# Local NEVPT2: the classes that excite two electrons to virtual orbitals

Second-order $N$-electron valence perturbation theory (NEVPT2) splits the first-order wave function into classes. Two of them place two electrons in virtual orbitals and take at least one from the core: $ij\to ab$, and $i,\text{active}\to ab$. This page derives their amplitude equations for localised core orbitals and truncated virtual domains.

## 1. Premises and conventions

Orbitals are real. Indices $i,j,k,l$ denote doubly occupied core orbitals (localised), $t,u,v,w$ active orbitals, $a,b,c,d$ an orthonormal basis of the virtual space, and $p,q$ any orbital. Core, active and virtual orbitals are mutually orthogonal. We write $p_\sigma^\dagger,p_\sigma$ for creation and annihilation operators, $E_{pq}=\sum_\sigma p_\sigma^\dagger q_\sigma$, and $(pq|rs)$ for two-electron integrals in charge-cloud order.

The reference $|0\rangle$ is a normalised CASSCF state. Its active one-particle density is $\gamma_{tu}=\langle0|E_{tu}|0\rangle$, taken to be positive definite. The CASSCF Fock matrix is

$$f_{pq}=h_{pq}+\sum_k[2(pq|kk)-(pk|kq)]+\sum_{tu}\gamma_{tu}\left[(pq|tu)-\tfrac12(pt|uq)\right].$$

The Dyall Hamiltonian is

$$H^D=C+\sum_{ij}f_{ij}E_{ij}+\sum_{ab}f_{ab}E_{ab}+H_v,$$

$$H_v=\sum_{tu}h^{\rm eff}_{tu}E_{tu}+\tfrac12\sum_{tuvw}(tu|vw)(E_{tu}E_{vw}-\delta_{uv}E_{tw}),$$

where $h^{\rm eff}_{tu}=h_{tu}+\sum_k[2(tu|kk)-(tk|ku)]$ and $C$ is a constant.

The CAS state diagonalises the Hamiltonian in the active space, so $H_v|0\rangle=E_v|0\rangle$. Also $E_{ij}|0\rangle=2\delta_{ij}|0\rangle$ and $E_{ab}|0\rangle=0$. Hence $H^D|0\rangle=E_0|0\rangle$ with $E_0=C+2\sum_i f_{ii}+E_v$.

With perturbation $H-H^D$, the first-order function is determined in a chosen space of functions $\Phi$ orthogonal to $|0\rangle$ by

$$\langle\Phi|H|0\rangle+\langle\Phi|H^D-E_0|1\rangle=0 .\tag{1}$$

The term $\langle\Phi|H^D|0\rangle$ has dropped out because it equals $E_0\langle\Phi|0\rangle=0$. We assume that $H^D-E_0$ is positive definite on the spaces used, which makes the solution unique. Since $H^D$ conserves the electron numbers of the core, active and virtual spaces separately, classes with different numbers do not couple, and each can be treated alone.

## 2. Commutators

From $[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}$ follow

$$\Big[\sum_{cd}f_{cd}E_{cd},E_{ai}\Big]=\sum_c f_{ca}E_{ci},\qquad
\Big[\sum_{kl}f_{kl}E_{kl},E_{ai}\Big]=-\sum_k f_{ik}E_{ak}.\tag{2}$$

A virtual index is therefore transformed with $+f$ and a core index with $-f$. The operator $H_v$ commutes with $E_{ai}$, since the two contain no common orbital and each is even in fermion operators.

## 3. The class $ij\to ab$

**Ansatz.** Let $\Phi^{ij}_{ab}=E_{ai}E_{bj}|0\rangle$ and

$$|1\rangle=\tfrac12\sum_{ij}\sum_{ab}\bar T^{ij}_{ab}\,\Phi^{ij}_{ab},\qquad \bar T^{ij}_{ab}=\bar T^{ji}_{ba}.$$

The bar marks amplitudes in the orthonormal basis of the whole virtual space.

**Source term.** A one-electron operator cannot move two electrons. The two-electron part of $H$ contributes to this class

$$\tfrac12\sum_{ijab}\bar K^{ij}_{ab}\,\Phi^{ij}_{ab},\qquad \bar K^{ij}_{ab}=(ai|bj).$$

**Zeroth-order term.** Since $(H^D-E_0)X|0\rangle=[H^D,X]|0\rangle$ for any operator $X$, equation (2) applied to both factors of $E_{ai}E_{bj}$ gives

$$H|0\rangle\big|_{\rm class}+(H^D-E_0)|1\rangle=\tfrac12\sum_{ijab}\bar R^{ij}_{ab}\,\Phi^{ij}_{ab}.$$

With $F$ the virtual block of $f$ and each $\bar T^{ij}$ a matrix in $a,b$,

$$\bar R^{ij}=\bar K^{ij}+F\bar T^{ij}+\bar T^{ij}F-\sum_k\left(f_{ik}\bar T^{kj}+f_{kj}\bar T^{ik}\right).\tag{3}$$

**Projection.** We need the overlaps. Write $\Phi^{ij}_{ab}=\sum_{\sigma\tau}a_\sigma^\dagger b_\tau^\dagger j_\tau i_\sigma|0\rangle$. The overlap with $\Phi^{kl}_{cd}$, whose spins are $\sigma',\tau'$, is a virtual factor times a core factor:

$$\delta_{ac}\delta_{bd}\delta_{\sigma\sigma'}\delta_{\tau\tau'}-\delta_{ad}\delta_{bc}\delta_{\sigma\tau'}\delta_{\tau\sigma'},\qquad
\delta_{ik}\delta_{jl}\delta_{\sigma\sigma'}\delta_{\tau\tau'}-\delta_{il}\delta_{jk}\delta_{\sigma\tau'}\delta_{\tau\sigma'}.$$

In the spin sum, products of like terms give 4 and products of unlike terms give $-2$:

$$\langle\Phi^{ij}_{ab}|\Phi^{kl}_{cd}\rangle=\delta_{ik}\delta_{jl}(4\delta_{ac}\delta_{bd}-2\delta_{ad}\delta_{bc})+\delta_{il}\delta_{jk}(4\delta_{ad}\delta_{bc}-2\delta_{ac}\delta_{bd}).\tag{4}$$

Using $\bar R^{ij}_{ab}=\bar R^{ji}_{ba}$, projection (1) becomes

$$4\bar R^{ij}_{ab}-2\bar R^{ij}_{ba}=0.$$

Call $X_{ab}=2\bar R_{ab}-\bar R_{ba}$. Then $\bar R_{ab}=(2X_{ab}+X_{ba})/3$, so $X=0$ implies $\bar R^{ij}=0$.

Without active orbitals, $f$ is the closed-shell Fock matrix and $\bar R^{ij}=0$ is the MP2 amplitude equation in localised orbitals. With active orbitals the equation keeps this form, and the active density enters it through $f$.

## 4. The class $i,\text{active}\to ab$

**Source term.** Two orderings in the two-electron operator, $E_{ai}E_{bt}$ and $E_{bt}E_{ai}$, are equal and cancel the factor $\tfrac12$. The class component of $H|0\rangle$ is

$$\sum_{it}\sum_{ab}(ai|bt)\,E_{ai}E_{bt}|0\rangle .\tag{5}$$

We take the functions $E_{ai}E_{bt}|0\rangle$ as the space for (1). They contain the source exactly.

**The active problem.** The commutator $[H_v,E_{bt}]=\sum_\sigma b_\sigma^\dagger[H_v,t_\sigma]$ removes an active electron. The vector $[H_v,t_\sigma]|0\rangle=(H_v-E_v)t_\sigma|0\rangle$ may lie outside the span of the vectors $u_\sigma|0\rangle$, so the projection in (1) is needed here. It brings in the Koopmans matrix

$$\mathcal K_{tu}=\sum_\sigma\langle0|t_\sigma^\dagger[H_v,u_\sigma]|0\rangle .$$

This matrix is symmetric, because it equals $\sum_\sigma\langle0|t_\sigma^\dagger(H_v-E_v)u_\sigma|0\rangle$. Solve

$$\sum_u\mathcal K_{tu}c_{um}=w_m\sum_u\gamma_{tu}c_{um},\qquad c^{\top}\gamma c=1.\tag{6}$$

The eigenvalue $w_m$ is the mean of $H_v$ after removal of an electron, less $E_v$. It is thus a mean ionisation energy within the active space, and it enters with a plus sign.

**Transformed functions.** Define $\Phi^{im}_{ab}=\sum_t c_{tm}E_{ai}E_{bt}|0\rangle$ and $|1\rangle=\sum_{im}\sum_{ab}\bar T^{im}_{ab}\Phi^{im}_{ab}$. The normalisation in (6) gives $c^{-1}=c^{\top}\gamma$, so (5) becomes $\sum\bar K^{im}_{ab}\Phi^{im}_{ab}$ with

$$\bar K^{im}_{ab}=\sum_{tu}c_{um}\gamma_{ut}\,(ai|bt).\tag{7}$$

The density in (7) belongs to the source whenever the metric in (6) is $\gamma$.

**Matrix elements.** The virtual factor is the same as in section 3. The hole factor now has no exchange term, because core and active orbitals are orthogonal:

$$\langle0|i_\sigma^\dagger t_\tau^\dagger u_{\tau'}k_{\sigma'}|0\rangle=\delta_{ik}\delta_{\sigma\sigma'}\langle0|t_\tau^\dagger u_{\tau'}|0\rangle .$$

The direct virtual term leaves $\sigma$ free and yields $2\gamma_{tu}$. The exchange term forces all spins to be equal and yields $-\gamma_{tu}$. After transformation with $c$,

$$\langle\Phi^{im}_{ab}|\Phi^{kn}_{cd}\rangle=\delta_{ik}\delta_{mn}(2\delta_{ac}\delta_{bd}-\delta_{ad}\delta_{bc}).\tag{8}$$

For the contribution of $H_v$, the same spin sum holds with $\mathcal K_{tu}$ in place of $\gamma_{tu}$. By (6) this multiplies (8) by $w_m$. The core and virtual parts of $H^D$ act through (2). Projection (1) therefore reads $2\bar R^{im}_{ab}-\bar R^{im}_{ba}=0$, which implies $\bar R^{im}=0$ as before, with

$$\bar R^{im}=\bar K^{im}+F\bar T^{im}+\bar T^{im}F+w_m\bar T^{im}-\sum_k f_{ik}\bar T^{km}.\tag{9}$$

States $m\ne n$ do not couple, since both $\gamma$ and $\mathcal K$ are diagonal in them.

## 5. Truncated domains and overlap projections

Let $P$ stand for a pair $ij$ or $im$, with $[ij]=[ji]$. Each pair receives a domain of projected atomic orbitals. Their coefficients in the orthonormal virtual basis are the columns of $Q^P$. Inside each domain solve

$$(Q^{P\top}FQ^P)X^P=(Q^{P\top}Q^P)X^Pe^P,\qquad X^{P\top}(Q^{P\top}Q^P)X^P=1,$$

after removal of the null space of $Q^{P\top}Q^P$, with $e^P$ diagonal. The columns of $W^P=Q^PX^P$ are orthonormal and satisfy $W^{P\top}FW^P=e^P$. Label them $r,s$. The amplitudes are restricted to

$$\bar T^P=W^PT^PW^{P\top}.$$

Projection (1) is now made on the functions of the domain. Both virtual indices run over the same domain, so exchanging $r$ and $s$ stays inside it. The argument of section 3 then gives $W^{P\top}\bar R^PW^P=0$.

Define $K^P=W^{P\top}\bar K^PW^P$ and the overlap between domains $S^{P,P'}=W^{P\top}W^{P'}$. Inserting the restricted amplitudes into (3) and (9) gives the working equations.

**Class $ij\to ab$:**

$$K^{ij}_{rs}+(e_r+e_s)T^{ij}_{rs}-\sum_k\left[f_{ik}S^{ij,kj}T^{kj}S^{kj,ij}+f_{kj}S^{ij,ik}T^{ik}S^{ik,ij}\right]_{rs}=0.\tag{10}$$

**Class $i,\text{active}\to ab$:**

$$K^{im}_{rs}+(e_r+e_s+w_m)T^{im}_{rs}-\sum_k f_{ik}\left[S^{im,km}T^{km}S^{km,im}\right]_{rs}=0.\tag{11}$$

The energies $e_r,e_s$ belong to the domain of the pair whose equation is written. For $k=i$ in (11) the overlaps are unit matrices, and the term is $-f_{ii}T^{im}_{rs}$.

**Energies.** The class energy is $\langle0|H|1\rangle$. Overlaps (4) and (8) give

$$E_{ij\to ab}=\sum_{ij}\sum_{rs}K^{ij}_{rs}\left[T^{ij}_{rs}+(T^{ij}_{rs}-T^{ij}_{sr})\right],\qquad
E_{i,{\rm act}\to ab}=\sum_{im}\sum_{rs}K^{im}_{rs}\left[T^{im}_{rs}+(T^{im}_{rs}-T^{im}_{sr})\right].\tag{12}$$

In the first sum $i$ and $j$ run independently.

## 6. Illustration: two dangling bonds on a silicon surface

The system is a model of two neighbouring dangling bonds with active orbitals $A,B$ and two active electrons. Two localised back bonds, 1 and 2, form the core. A mirror operation exchanges $A\leftrightarrow B$, $1\leftrightarrow2$ and the virtual orbitals $r_1\leftrightarrow r_2$. Every parameter below is assumed, and the results belong to the model.

- Active level $\varepsilon=h^{\rm eff}_{AA}=h^{\rm eff}_{BB}$: assumed -9.0 eV; hopping $\beta=h^{\rm eff}_{AB}$: assumed -0.5 eV.
- Repulsion $U=(AA|AA)=(BB|BB)$: assumed 7.0 eV; $V=(AA|BB)$: assumed 4.0 eV. Other active two-electron integrals are set to zero.
- Core Fock elements $f_{11}=f_{22}$: assumed -10.0 eV; $f_{12}$: assumed -1.0 eV.
- The domain $[im]$ holds one normalised orbital $r_i$, of assumed energy $e=$ 3.0 eV and assumed overlap $S_{12}=\langle r_1|r_2\rangle=$ 0.4.
- Integrals $q_A=(r_11|r_1A)$: assumed 0.5 eV; $q_B=(r_11|r_1B)$: assumed 0.2 eV.

**Active state.** Let $g,u=(A\pm B)/\sqrt2$, $\Delta=(U-V)/2$ and $D=\sqrt{\Delta^2+4\beta^2}$. In the two configurations $g^2$ and $u^2$, measured from $2\varepsilon+(U+V)/2$, the Hamiltonian has diagonal elements $2\beta,-2\beta$ and off-diagonal element $\Delta$. Its lower root is

$$E_v=2\varepsilon+\frac{U+V}{2}-D.$$

The remaining two-electron states lie at $2\varepsilon+V$ and $2\varepsilon+U$. Both are above $E_v$, because $D>\Delta>0$. The eigenvector gives the occupations

$$n_g=1-\frac{2\beta}{D},\qquad n_u=1+\frac{2\beta}{D}.$$

**Ionisation energies.** Removing one electron from $g^2$ leaves an electron in $g$, and likewise for $u$. Hence $\mathcal K_{gg}=n_g(\varepsilon+\beta-E_v)$ and $\mathcal K_{uu}=n_u(\varepsilon-\beta-E_v)$. The off-diagonal elements vanish by mirror symmetry. Dividing by the metric,

$$w_g=\varepsilon+\beta-E_v,\qquad w_u=\varepsilon-\beta-E_v.$$

The numbers are $n_g=$ 1.55, $n_u=$ 0.445, $w_g=$ 4.80 eV and $w_u=$ 5.80 eV.

**Amplitudes.** Here $c_{gg}=n_g^{-1/2}$ and $c_{uu}=n_u^{-1/2}$, so (7) gives

$$K^{1g}=K^{2g}=\sqrt{\frac{n_g}{2}}(q_A+q_B),\qquad K^{1u}=-K^{2u}=\sqrt{\frac{n_u}{2}}(q_A-q_B).$$

By the same symmetry $T^{2g}=T^{1g}$ and $T^{2u}=-T^{1u}$. Equation (11) reduces to

$$T^{1g}=-\frac{K^{1g}}{2e+w_g-f_{11}-f_{12}S_{12}^2},\qquad
T^{1u}=-\frac{K^{1u}}{2e+w_u-f_{11}+f_{12}S_{12}^2}.$$

The square of $S_{12}$ appears because both virtual indices are projected. The denominators are 20.96 eV and 21.64 eV, and the amplitudes are $T^{1g}=$ −0.0294 and $T^{1u}=$ −0.00654.

**Energy.** With one virtual orbital per domain, $T_{rs}=T_{sr}=T_{rr}$, and (12) becomes

$$E_{i,{\rm act}\to ab}=2\left(K^{1g}T^{1g}+K^{1u}T^{1u}\right).$$

The $g$ channel contributes −36.3 meV and the $u$ channel −1.85 meV. The class energy of the model is **−38.19 meV**. Setting $f_{12}=0$, which removes the coupling between the two back bonds, would give −38.46 meV.

The $g$ channel strengthens and the $u$ channel fades as $|\beta|$ grows from zero, while their sum, the class energy, becomes more negative. The three energies are plotted against the hopping $\beta$, with all other parameters, including $q_A$ and $q_B$, held at the assumed values listed above. The vertical line marks the model's $\beta=$ -0.5 eV.

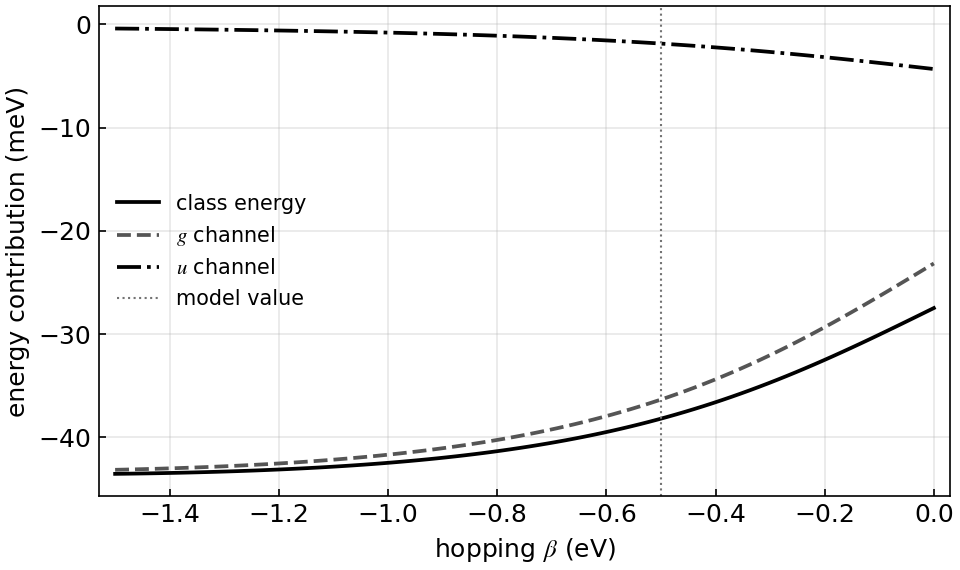

